# The kinetic cost of full spin polarization

**Claim:** At fixed density, fully polarizing non-interacting electrons multiplies their kinetic energy by $2^{2/3}\approx1.59$.

The factor comes from the uniform electron gas. The figure sets that gas beside a model with two sites, where the kinetic operator is a finite-difference matrix and the orbitals vanish just beyond the ends. The density is uniform in both systems, so an uneven density cannot explain any difference between them.

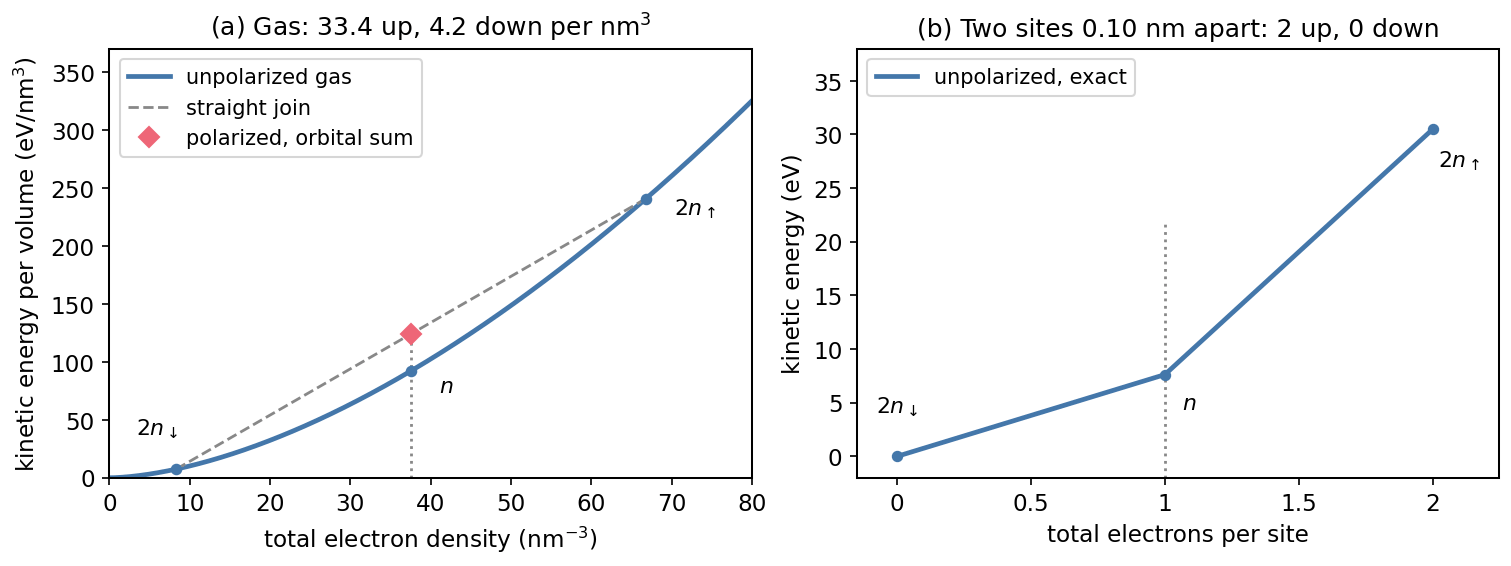

**Where the claim is limited:** panel (b), on the dotted line.

Let $n_\uparrow$ and $n_\downarrow$ be the spin densities and $n$ their sum. If $T(n)$ is the kinetic energy of the unpolarized system, the blue curve, then the polarized system has

$$T(n_\uparrow,n_\downarrow)=\tfrac12T(2n_\uparrow)+\tfrac12T(2n_\downarrow).$$

Doubling one spin density gives an unpolarized system in which each orbital of that spin is filled twice; halving the energy removes the second copy. This needs electrons that do not interact, since an interaction couples the two spins and the separation is lost.

On the figure the law is a ruler construction. The density $n$ lies midway between $2n_\downarrow$ and $2n_\uparrow$, so the polarized energy is the height of the straight join above $n$. In panel (a) the salmon diamond, obtained by adding plane-wave energies one by one, sits on that join.

First take the gas to full polarization at the same $n$. The ends of the join move to zero and to $2n\approx75$ nm⁻³, where the blue curve stands near 290 eV/nm³. Half of that is 145, against about 92 at the dot marked $n$: a ratio of 1.6, as claimed.

Now do the same in panel (b), which is already fully polarized. The claim predicts $1.59\times7.6\approx12$ eV. Lay a ruler from the left dot to the right dot and read its height where it crosses the dotted line. It passes clearly above 12 eV. Divide your reading by the height of the middle dot, and you have the true cost of polarization here.

The orbitals confirm it. The symmetric orbital has energy $h$ and the antisymmetric one $3h$, with $h=3.81$ eV. Two electrons of opposite spin share the lower orbital, for $2h$. Two up electrons must occupy both, for $4h$.

The slopes show where the gas factor went. For full polarization the ratio is

$$\frac{T(2n)}{2T(n)}=\frac12\left(1+\frac{T(2n)-T(n)}{T(n)}\right),$$

so it depends on how much more the second helping of density costs than the first. In the gas, $T\propto n^{5/3}$ fixes this at every density. In panel (b) the second helping goes entirely into the upper orbital, and the line beyond the kink is three times as steep as before it. The number $2^{2/3}$ therefore belongs to the power $5/3$; the ruler construction belongs to both systems.

**A new case:** add one down electron to the two up electrons in panel (b), and put it in the symmetric orbital. What does polarization cost now, compared with three electrons at the same total density that may choose their spins?

The down electron contributes half an electron per site, so $2n_\downarrow=1$ and $2n_\uparrow=2$. The total is $n=1.5$. Move the left end of the ruler to the middle dot and look at the gap between ruler and curve above 1.5.

There is none, because the blue line is straight between these two ends. The polarization cost is exactly zero, although $\zeta=(n_\uparrow-n_\downarrow)/n=1/3$. The gas factor for this polarization,

$$\tfrac12\left[(1+\zeta)^{5/3}+(1-\zeta)^{5/3}\right]\approx1.06,$$

would have charged 6 %. Counting orbitals gives the reason: three electrons free to choose their spins put two in the lower orbital and one in the upper, for $5h$, and two up plus one down is already such a filling. Polarization costs kinetic energy only when the unpolarized curve bends somewhere between $2n_\downarrow$ and $2n_\uparrow$.